Uniformity during germanium condensation: a guided chain of problems

When a SiGe film on a buried oxide is oxidised from above, silicon goes into the growing oxide and germanium stays behind. The germanium is set free at the top of the film and has to spread downward by diffusion. These problems find how large a composition difference drives that spreading. At each "Predict", stop and commit to an answer before reading on.

Conventions and premises
• z is the height above the buried oxide. The film occupies 0 < z < h(t).
• x(z,t) is the Ge atom fraction, x̄ its mean over the film, and x_s its value at the oxidation front z = h.
• v = −dh/dt > 0 is the speed at which film thickness is lost. It is not the growth rate of the oxide. It is held constant.
• D is the Si–Ge interdiffusivity, taken as independent of composition and time.
• The number of atoms per volume of film is taken as independent of x, so the Ge content per area is proportional to the integral of x over z.
• The buried oxide passes no Ge, and the growing oxide takes up none (complete rejection).
• Δ = x(h) − x(0) is the top-to-bottom difference.

PROBLEM 1. What the moving front demands

Find how x̄ changes as the film thins, and find the composition gradient at the front.

Predict: will the film be richer in Ge at the top or at the bottom?

Solution. No Ge leaves the film, so its content M = ∫₀ʰ x dz = x̄h is constant. Differentiating x̄h = M with dh/dt = −v gives

dx̄/dt = x̄v/h.

Now differentiate the integral itself. Its upper limit moves, and inside the film ∂x/∂t = D ∂²x/∂z². Hence

0 = dM/dt = −v x_s + D (∂x/∂z at h) − D (∂x/∂z at 0).

The last term vanishes because the buried oxide blocks Ge. What remains is

D (∂x/∂z at h) = v x_s.

The right side is the rate at which the front sets Ge free. The left side is the rate at which diffusion carries it down into the film. The gradient is positive at the front, so Ge piles up at the top.

PROBLEM 2. From the flux to the composition difference

Suppose the film is nearly uniform and its profile has settled into a shape that changes only through the slow thinning. Find Δ to first order in the dimensionless number

p = vh/D.

Predict: the gradient at the front is close to x̄v/D. Is Δ therefore x̄vh/D?

Solution. Follow the Ge lying below some height z. In a nearly uniform film this amount is x̄z to leading order. At fixed z it grows at the rate z dx̄/dt = x̄vz/h. All of that Ge must come down through the plane at z, so

D ∂x/∂z = x̄vz/h.

The flux is zero at the buried oxide and rises linearly to x̄v at the front, in agreement with Problem 1 when x_s is replaced by x̄. Integrating from the bottom,

x(z) − x(0) = x̄vz²/(2hD),

and at z = h

Δ = x̄vh/(2D), or Δ/x̄ = p/2.

The guess x̄vh/D is too large by a factor of 2, because it applies the front gradient to the whole film. The mean gradient is half of the front gradient.

The constant x(0) follows from the requirement that the mean be x̄. The mean of z²/h² over the film is 1/3, so

x(z) = x̄ [1 + p (z²/(2h²) − 1/6)].

The top lies above the mean by x̄p/3 and the bottom lies below it by x̄p/6.

The condition for uniformity can now be read off. A relative difference no larger than ε requires vh ≤ 2εD. For ε much less than 1, this means vh much less than D.

PROBLEM 3. How long the profile takes to form

The film is uniform when oxidation starts, so Δ begins at zero. Find how Δ approaches the value of Problem 2, to first order in p and with h treated as fixed during the approach.

Predict: which time sets the pace, h/v or a time built from h and D?

Solution. Write x = x̄(1 + w) and u = z/h. To first order, the diffusion equation and the end conditions become

∂w/∂t = (D/h²) ∂²w/∂u² − v/h, with ∂w/∂u = 0 at u = 0 and ∂w/∂u = p at u = 1.

The steady solution with zero mean is w_s = p(u²/2 − 1/6), the parabola of Problem 2. The remainder w − w_s obeys the plain diffusion equation with zero gradient at both ends. It is therefore a sum of terms cos(nπu), n = 1, 2, 3, …, each decaying as exp(−n²t/τ), where

τ = h²/(π²D).

The pace is set by diffusion. At t = 0 the remainder equals −w_s, which fixes the coefficient of cos(nπu) as −2p(−1)ⁿ/(n²π²). Terms with even n have equal values at top and bottom and drop out of Δ. Each odd n contributes −4p/(n²π²), so

Δ/x̄ = (p/2) [1 − (8/π²) Σ exp(−n²t/τ)/n²], summed over odd n.

Check the start: the sum of 1/n² over odd n is π²/8, so the bracket vanishes at t = 0, as it must. At t = 3τ the bracket has reached 0.960.

During one time τ the front consumes the thickness vτ = hp/π². For small p this is a small fraction of h, which supports treating h as fixed.

The scaled deviation w/p is plotted against the height u = z/h at three times after the start and for the settled profile, to first order in p and with h held fixed. At first the Ge piles up near the front while the lower part of the film stays almost flat; the gradient then spreads down to the buried oxide and the profile approaches the parabola. The slope at the front is the same in all four curves, so Δ grows because the gradient reaches deeper, not because it steepens at the top.

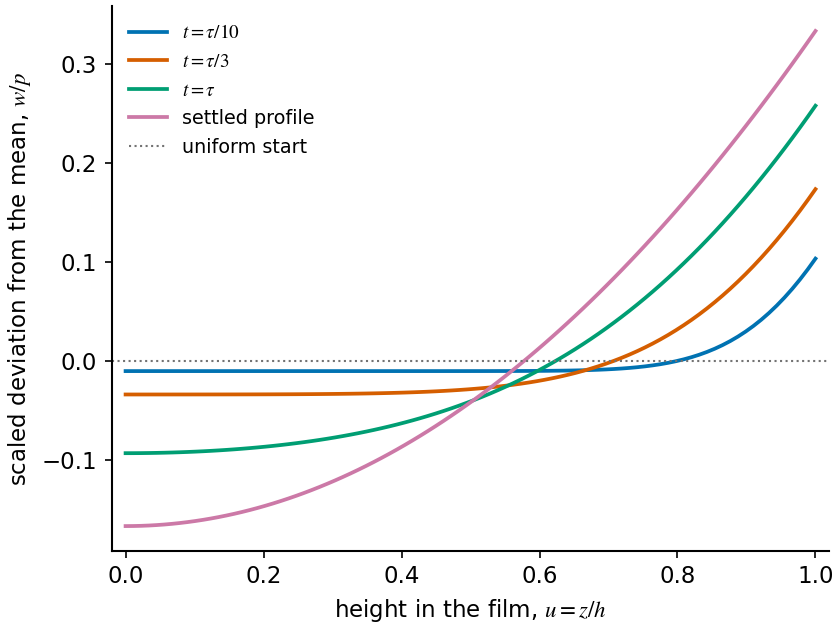

PROBLEM 4. Following the film as it thins

(a) With v and D constant and the profile settled, how does Δ change while the film gets thinner?
(b) Find the next term of Δ/x̄ in powers of p, once the start-up transient has died away.

Predict for (a): x̄ rises while h falls. Does Δ grow, shrink or stay the same?

Solution. (a) In Δ = x̄vh/(2D) the product x̄h is the conserved Ge content. With initial values x₀ and h₀,

Δ = x₀h₀v/(2D).

To first order Δ stays the same. The relative difference Δ/x̄ = vh/(2D) falls in proportion to h.

(b) Write x = x̄ g(u,p) with u = z/h and x̄ = M/h. Both u and p change with time: at fixed z, du/dt = uv/h, and dp/dt = −v²/D. Inserting this into the diffusion equation and multiplying by h³/(MD) gives

∂²g/∂u² = p ∂(ug)/∂u − p² ∂g/∂p.

The conditions are ∂g/∂u = 0 at u = 0, ∂g/∂u = pg at u = 1, and a mean of g equal to 1.

Predict: if g = 1 + p g₁ + p² g₂ + …, what must g₁ be?

Order p gives g₁″ = 1, so g₁ = u²/2 − 1/6. This is the earlier parabola. Order p² gives

g₂″ = (ug₁)′ − g₁ = u g₁′ = u²,

so g₂ = u⁴/12 − 1/60, where the constant makes the mean zero. The front condition at this order asks for g₂′(1) = g₁(1), and both sides equal 1/3. Subtracting the bottom value from the top value,

Δ/x̄ = p/2 + p²/12 + …

The second term is p/6 times the first. This ratio tells how far the simple formula can be trusted at a given small p.

PROBLEM 5. A Si0.8Ge0.2 film at 1050 °C

A uniform film of thickness 50 nm and Ge fraction 0.2 is oxidised at 1050 °C until its mean Ge fraction is 0.4. For this model take an assumed interdiffusivity D = 0.3 nm²/s and an assumed front speed v = 0.002 nm/s, both standing for conditions at that temperature. Find the final thickness, the oxidation time and the composition at top and bottom.

Predict: the mean fraction is to rise from 0.2 to 0.4. What thickness must remain?

Solution. Conservation of x̄h gives the final thickness

h = x₀h₀/x̄ = 25 nm.

The front must consume 25 nm, which takes 12500 s.

Next, check that the profile has had time to form. With the initial thickness, τ = h₀²/(π²D) = 844 s. The oxidation lasts 14.8 times as long, so the settled profile applies at the end.

At the final thickness p = vh/D = 0.167. The formula of Problem 2 gives

Δ/x̄ = p/2 = 0.0833,
Δ = 0.0333.

The top has x = x̄(1 + p/3) = 0.422 and the bottom has x = x̄(1 − p/6) = 0.389.

How much does the next term matter? It adds the fraction p/6 = 0.0278 of the leading value and brings Δ to 0.0343.

For comparison, at the initial thickness p is 0.333. The settled formula evaluated there gives the same Δ but a relative difference of 0.167. Once the profile has settled, further thinning makes the film more uniform in relative terms and leaves the absolute difference unchanged to first order.

PROBLEM 6. Choosing the front speed

Keep the same film, the same assumed D and the same final mean fraction.
(a) What front speed brings the final relative difference down to 0.05, to leading order, and how long does the oxidation then take?
(b) Could the simple formula be used at the initial thickness for an assumed front speed of 0.01 nm/s?

Predict for (a): if the permitted relative difference is halved, what happens to the oxidation time?

Solution. (a) Set vh/(2D) equal to the permitted value ε at the final thickness h:

v = 2εD/h = 0.00120 nm/s.

The time is the consumed thickness divided by this speed:

t = (h₀ − h)h/(2εD) = 2.08 × 10⁴ s.

Since t is proportional to 1/ε, halving the permitted difference doubles the time. With the next term included, the relative difference at this speed is 0.0508.

(b) At the initial thickness this speed gives p = vh₀/D = 1.67, which is larger than 1. The leading term would predict a relative difference of 0.833, and such a film is not nearly uniform. The derivation in Problem 2 rested on small p, so its result cannot be used there.

The chain closes with the formula and its condition together. For complete Ge rejection, a blocking buried oxide, constant v and D, and a profile that has had time to settle,

Δ = x̄vh/(2D) when vh is much less than D.